# Purging a wall that remembers: inverse-time release in a two-step etch cycle

A two-step etch cycle doses reactant A, purges for a time $t_p$, and doses reactant B for a time $t_B$. Molecules of A that the chamber walls release during dose B are the carry-over. The problems below find how the carry-over depends on the purge, and how long a purge must be to meet a given tolerance.

**Conventions and premises**

- Time $t$ starts at the end of dose A. No further A is supplied after that.
- Release is first order. A molecule bound with desorption energy $E$ leaves with rate constant $k(E)=\nu e^{-E/k_BT}$, with one prefactor $\nu$ for all sites and a constant wall temperature $T$.
- A released molecule does not adsorb on the walls again.
- Amounts and rates are counted per unit wall area, and $\ln$ is the natural logarithm.

## Problem 1: One binding energy

At $t=0$ the wall holds $N$ molecules per area, all with the same rate constant $k$. Find the carry-over $Q_1$ and the purge that reduces it to a tolerance $q$. How much purge time does a tenfold tighter tolerance cost?

### Solution

The population obeys $dN/dt=-kN$, so the release rate is $Nke^{-kt}$, where $N$ now denotes the initial value. Integration over dose B gives

$$Q_1=\int_{t_p}^{t_p+t_B}Nke^{-kt}\,dt=Ne^{-kt_p}\left(1-e^{-kt_B}\right).$$

Setting $Q_1=q$ and solving for the purge gives

$$t_p=\frac1k\ln\frac{N\left(1-e^{-kt_B}\right)}{q},$$

provided that the argument of the logarithm is at least 1. If it is smaller, the tolerance is met without a purge.

Replacing $q$ by $q/10$ adds $(\ln 10)/k$, for any starting tolerance that itself requires a purge. For an assumed time constant $1/k$ of 2 s, the added time is 4.61 s. This is exponential purging: the purge grows as the logarithm of the inverse tolerance.

## Problem 2: A flat spectrum of binding energies

Now let the wall hold a constant density $n$ of molecules per area and per unit desorption energy, between a lower limit $E_a$ and an upper limit $E_b$. Find the release rate $r(t)$, and explain its form by following which sites are empty.

### Solution

Each energy slice $dE$ releases as in Problem 1, so

$$r(t)=n\int_{E_a}^{E_b}k(E)\,e^{-k(E)t}\,dE.$$

Change the variable from $E$ to $k$. From $k=\nu e^{-E/k_BT}$ follows $dE=-k_BT\,dk/k$. The factor $k$ in the integrand cancels. With the fast limit $k_f=k(E_a)$ and the slow limit $k_s=k(E_b)$,

$$r(t)=nk_BT\int_{k_s}^{k_f}e^{-kt}\,dk=\frac{nk_BT}{t}\left(e^{-k_st}-e^{-k_ft}\right).$$

For times with $k_ft\gg1$ and $k_st\ll1$ the bracket tends to 1, and

$$r(t)\simeq\frac{nk_BT}{t}.$$

The prefactor $\nu$ has dropped out of the rate. It enters through the limits of the time window, $1/k_f$ and $1/k_s$.

The occupied fraction of sites at energy $E$ shows why. Define the front energy $E^*(t)=k_BT\ln(\nu t)$. Then $k(E)t=e^{-(E-E^*)/k_BT}$, and the occupied fraction is

$$\theta(E,t)=\exp\left[-e^{-(E-E^*)/k_BT}\right].$$

Sites well below $E^*$ are empty and sites well above it are full. The profile keeps its shape and moves towards higher energy with speed $dE^*/dt=k_BT/t$. Sweeping through a density $n$ at this speed releases $nk_BT/t$. Each equal factor in time therefore empties an equal slice of energy.

## Problem 3: Carry-over into the next dose

Find the carry-over $Q$ for the flat spectrum inside the time window. Then bound the error made by leaving out the two energy limits.

### Solution

Integrating the inverse-time rate over dose B gives

$$Q_0=nk_BT\int_{t_p}^{t_p+t_B}\frac{dt}{t}=nk_BT\ln\left(1+\frac{t_B}{t_p}\right).$$

The full rate contains the bracket $e^{-k_st}-e^{-k_ft}$, which is less than 1. During dose B the first exponential is at least $e^{-k_s(t_p+t_B)}\ge1-k_s(t_p+t_B)$, and the second is at most $e^{-k_ft_p}$. Hence the full carry-over $Q$ obeys

$$\left[1-k_s(t_p+t_B)-e^{-k_ft_p}\right]Q_0\le Q\le Q_0.$$

The upper bound makes $Q_0$ a safe design value: a purge that brings $Q_0$ down to the tolerance also brings $Q$ down to it or below.

For $t_p\gg t_B$ the logarithm reduces to its argument's small part, and $Q_0\simeq nk_BT\,t_B/t_p$. Doubling a long purge then halves the carry-over. With one binding energy, the same doubling would multiply it by $e^{-kt_p}$.

## Problem 4: The purge for a given tolerance

Solve for the purge that gives $Q_0=q$. Show that it grows as the inverse of a small tolerance, and state the range of tolerances for which this describes the full carry-over.

### Solution

Measure the tolerance by the dimensionless ratio $x=q/(nk_BT)$. The condition $\ln(1+t_B/t_p)=x$ gives

$$t_p=\frac{t_B}{e^x-1}.$$

To see the behaviour at small $x$, use the identity

$$\frac{1}{e^x-1}=\frac12\coth\frac x2-\frac12.$$

Since $\tanh(x/2)<x/2$ for $x>0$, the first term on the right exceeds $1/x$. Since $e^x-1>x$, the left side is less than $1/x$. Together,

$$\frac{t_B}{x}-\frac{t_B}{2}<t_p<\frac{t_B}{x}.$$

As $x\to0$ the ratio of $t_p$ to $t_B/x$ tends to 1, so

$$t_p\simeq\frac{nk_BT\,t_B}{q}.$$

A tenfold tighter tolerance now multiplies the purge by a factor that tends to ten, where Problem 1 added a fixed time.

The inverse law describes the full carry-over while the purge stays inside the time window. Inserting $t_p\simeq t_B/x$ into the bounds of Problem 3 turns this into

$$k_st_B\ll x\ll1,\qquad k_ft_p\gg1.$$

For still smaller tolerances the slowest sites run out. The bracket in the rate is then less than $e^{-k_st_p}$ throughout dose B, so $Q<nk_BT\,(t_B/t_p)\,e^{-k_st_p}$. The exponential returns, with the time constant $1/k_s$ of the most strongly bound molecules.

## Problem 5: The trap of a fitted time constant

An engineer records the release rate near a time $t_0$ inside the window, reads off a time constant from its local slope, and extrapolates exponentially. Find the purge this procedure predicts, and show that it is too short.

### Solution

For $r=nk_BT/t$ the local decay constant is

$$-\frac{d\ln r}{dt}=\frac1t.$$

The fitted time constant at $t_0$ is therefore $t_0$ itself. It reports when the rate was recorded and contains no property of the wall. The extrapolated rate is

$$r_x(t)=\frac{nk_BT}{t_0}\,e^{-(t-t_0)/t_0}.$$

Its integral over dose B is

$$Q_x=nk_BT\,e^{1-t_p/t_0}\left(1-e^{-t_B/t_0}\right),$$

and $Q_x=q$ gives the predicted purge

$$t_x=t_0\left[1+\ln\frac{1-e^{-t_B/t_0}}{x}\right].$$

This applies when $t_x\ge t_0$, that is, for $x\le1-e^{-t_B/t_0}$.

To compare the two rates, write $t/t_0=1+u$ with $u>0$. Because $e^u>1+u$, the extrapolated rate lies below $nk_BT/t$ at every $t>t_0$. The carry-over after the purge $t_x$ therefore exceeds the tolerance, by the factor

$$\frac{1}{x}\ln\left(1+\frac{t_B}{t_x}\right).$$

## Problem 6: Diketone on warm walls during cobalt etching

In a model cobalt etch cycle, dose A is a diketone that removes a modified cobalt layer, and dose B is the gas that modifies the cobalt again. Diketone released from the walls during dose B brings both reactants into the chamber at once.

The conditions are:

- wall temperature 400 K and wall area 0.5 m²
- wafer diameter 300 mm
- dose B lasting 2 s
- tolerance $s$ of 10¹² cm⁻², defined as the number of diketone molecules released during dose B divided by the wafer area

The wall model has an assumed density $n$ of 10¹⁴ cm⁻² eV⁻¹, an assumed prefactor $\nu$ of 10¹³ s⁻¹, and assumed energy limits of 0.6 eV and 1.4 eV. The results are those of this model.

(a) Find the purge for the stated tolerance and for one ten times tighter.

(b) Compare with an exponential extrapolation from a rate recorded at 5 s.

(c) Keep the purge found for the first tolerance and change the wall temperature to 420 K and to 500 K, with the same initial filling of the sites. What happens to the carry-over?

### Solution

**(a) Purge times.** With wafer area $S$ and wall area $A$, the tolerance per wall area is $q=sS/A$, so

$$x=\frac{sS}{A\,nk_BT}.$$

At the given temperature $k_BT$ is 34.5 meV, and $nk_BT$ is 3.45 × 10¹² cm⁻². The first tolerance gives $x$ = 0.0410, and $t_p=t_B/(e^x-1)$ gives a purge of 47.8 s. The tighter tolerance gives $x$ = 0.00410 and a purge of 487 s. The purge has grown by a factor of 10.2.

The time window must contain these purges. Its limits are $1/k_f$ = 3.63 × 10⁻⁶ s and $1/k_s$ = 4.36 × 10⁴ s. For the longer purge, the lower bound of Problem 3 puts the full carry-over at no less than 0.989 of the logarithmic value. The inverse-time law therefore covers both cases in this model.

**(b) Exponential extrapolation.** The fitted time constant equals the recording time, 5 s. Inserting it into the result for $t_x$ gives the following comparison.

| Tolerance (cm⁻²) | Purge from inverse-time law (s) | Purge from exponential fit (s) | Carry-over after the fitted purge, relative to tolerance |
|---|---|---|---|
| 10¹² | 47.8 | 15.4 | 2.97 |
| 10¹¹ | 487 | 26.9 | 17.5 |

The fit charges 11.5 s for the tenfold tighter tolerance. The wall model requires 439 s more. The fitted purge misses both tolerances, and it misses the tighter one by the larger factor.

The gap between the two curves widens towards tighter tolerances, where the purge from the inverse-time law climbs steeply and the one from the exponential fit rises only slowly. Both purge times are plotted against the tolerance $s$ for walls at 400 K, a dose B of 2 s and a rate recorded at 5 s, with the areas and the wall model unchanged.

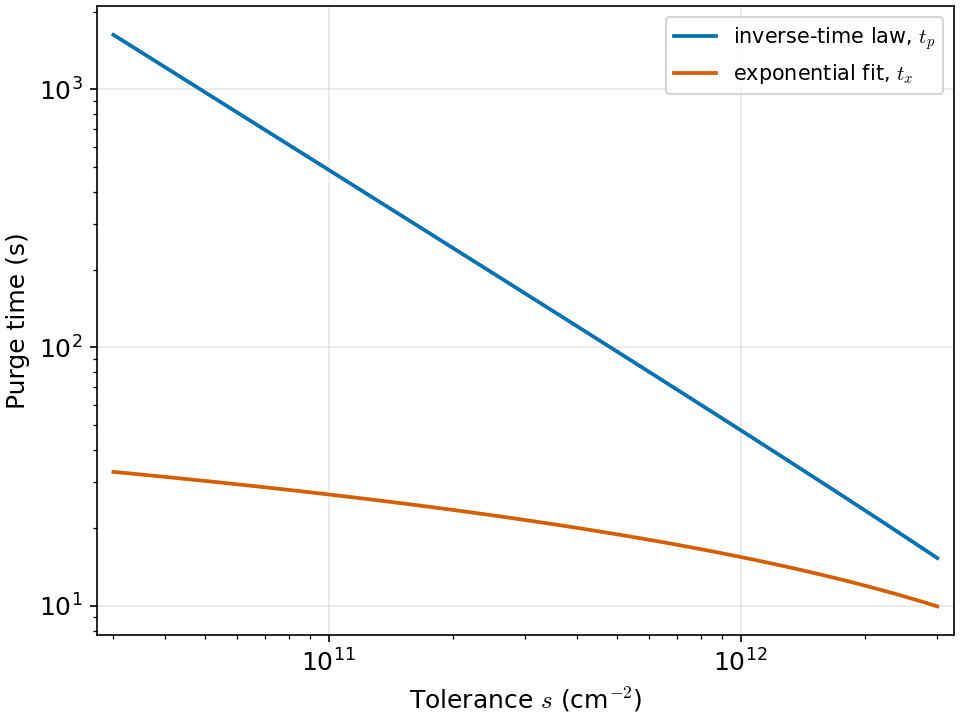

**(c) Wall temperature.** Inside the window $Q_0$ is proportional to $T$, because the front moves through energy at speed $k_BT/t$. Moderate heating therefore raises the carry-over. Strong heating lowers it, because the most strongly bound sites then run out during the purge. When $E^*(t_p)=E_b$, these sites are down to a fraction $1/e$ of their initial filling at the end of the purge. This happens at

$$T^*=\frac{E_b}{k_B\ln(\nu t_p)}.$$

For the purge of 47.8 s this temperature is 481 K. The carry-over on either side of it follows from the full energy integral,

$$Q=n\int_{E_a}^{E_b}\left[e^{-k(E)t_p}-e^{-k(E)(t_p+t_B)}\right]dE,$$

which counts the molecules still bound at the start of dose B minus those still bound at its end. Multiplied by $A/S$, it gives:

| Wall temperature (K) | Molecules released in dose B per wafer area (cm⁻²) |
|---|---|
| 400 | 9.99 × 10¹¹ |
| 420 | 1.04 × 10¹² |
| 500 | 2.87 × 10¹⁰ |

The walls at 420 K release more diketone into dose B than those at 400 K. At 500 K the most strongly bound sites empty during the purge, and the carry-over falls below both other values. While the purge stays well inside the time window, a tighter tolerance is paid for in purge time, in inverse proportion when $x\ll1$.